# Where does the missing entropy come from?

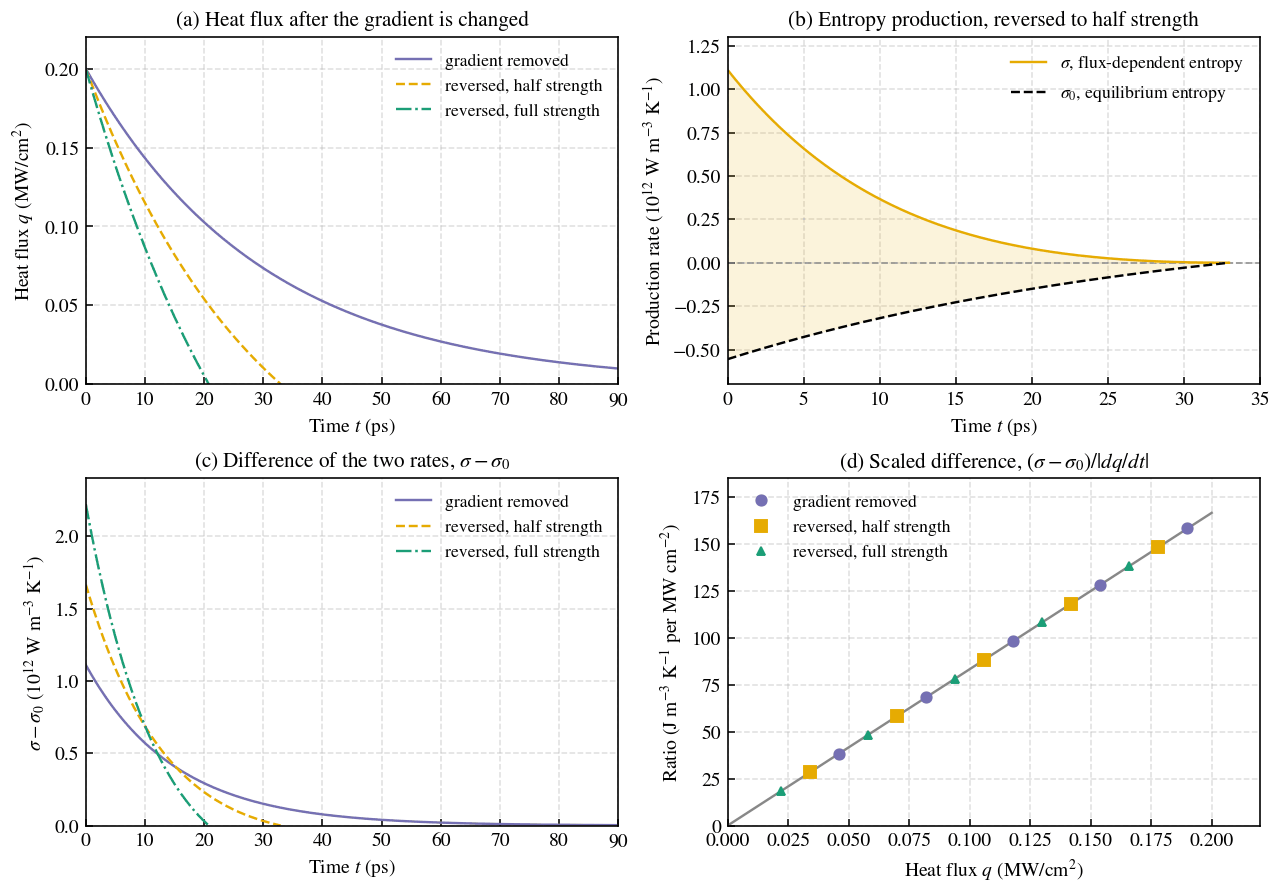

A heat flux $q$ runs through a crystal near room temperature. At $t=0$ the temperature gradient driving it is suddenly removed or reversed. The flux needs time to respond, so after a reversal heat runs for a while from cold to hot. The curves come from a model with one relaxation time and rough input values for in-plane conduction in WSe₂. The new gradient is imposed from outside, much faster than the flux can react.

The flux is uniform along its direction $x$, and the energy density at the point considered stays fixed. Two entropy densities are compared:

- $s_0$, the equilibrium entropy, depends only on the energy density.
- $s$ depends on the flux as well. It equals $s_0$ when $q=0$ and lies below it otherwise.

Both are paired with the entropy flux $q/T$, where $T$ is the temperature. The production rates are therefore

$$\sigma=\frac{\partial s}{\partial t}+\frac{\partial}{\partial x}\frac{q}{T},\qquad
\sigma_0=\frac{\partial s_0}{\partial t}+\frac{\partial}{\partial x}\frac{q}{T}.$$

**1.** Use panel (d) to estimate how far $s$ lies below $s_0$ at $t=0$, in J m⁻³ K⁻¹.

**2.** In the half-strength reversal, $s$ has climbed back to $s_0$ when the flux stops. Use panel (b) to estimate what fraction of the recovered entropy was produced on the spot. How did the rest get there?

## Solution

**1. The deficit is an area.** Subtract the two balances. The entropy flux cancels, and $s_0$ is constant because the energy density is fixed:

$$\sigma-\sigma_0=\frac{\partial s}{\partial t}.$$

Dividing by $|dq/dt|$ turns "entropy gained per second" into "entropy gained per unit of flux lost". This is the height of the line in panel (d). Adding up the gain from the initial flux down to zero gives the triangle under the line. Its right-hand end is at about 167, so

$$s_0-s\approx\tfrac12\times0.20\times167\approx17\ \mathrm{J\,m^{-3}\,K^{-1}}.$$

The markers of all three processes share this line. The deficit therefore depends on the flux present, however that flux is being brought down. The three curves in panel (c) must enclose equal areas, once the long tail of the solid one is included.

The triangle also shows that the deficit grows as $q^2$. At half the initial flux only a quarter of it is left. Find where the dashed curve in panel (a) passes 0.10 MW/cm²: by that time three quarters of the entropy has returned.

**2. The zero line divides the recovery.** Since $s_0$ is constant, its balance reduces to

$$\sigma_0=\frac{\partial}{\partial x}\frac{q}{T},$$

the net outflow of entropy per volume. In panel (b) this is negative, so entropy flows in. The reason is the direction of the heat: it enters a thin slice on the colder side and leaves on the hotter side. The same $q$ divided by a lower $T$ brings in more entropy than is carried out.

The shaded band, whose height is $\sigma-\sigma_0$, thus has two parts. The part above zero is entropy produced on the spot, and the part below zero is entropy carried in.

For the lower part, read the depth of the black dashed curve every 5 ps and use trapezoids. In units of $10^{12}$ W m⁻³ K⁻¹, half the starting depth is 0.28, the five readings from 5 to 25 ps add up to about 1.21, and half the reading at 30 ps is about 0.015. One unit of $10^{12}$ W times one picosecond is one joule, so

$$5\times(0.28+1.21+0.015)\approx7.5\ \mathrm{J\,m^{-3}\,K^{-1}}.$$

The sliver after 30 ps adds less than 0.1, giving about 7.6. The amount produced is then

$$16.7-7.6=9.1\ \mathrm{J\,m^{-3}\,K^{-1}},\qquad \frac{9.1}{16.7}\approx0.55.$$

**Slightly more than half of the recovered entropy is produced on the spot; the rest is carried in by the heat flowing from cold to hot.** If the gradient is simply removed, $q/T$ is uniform and nothing is carried in on balance. The whole deficit must then be made good by production.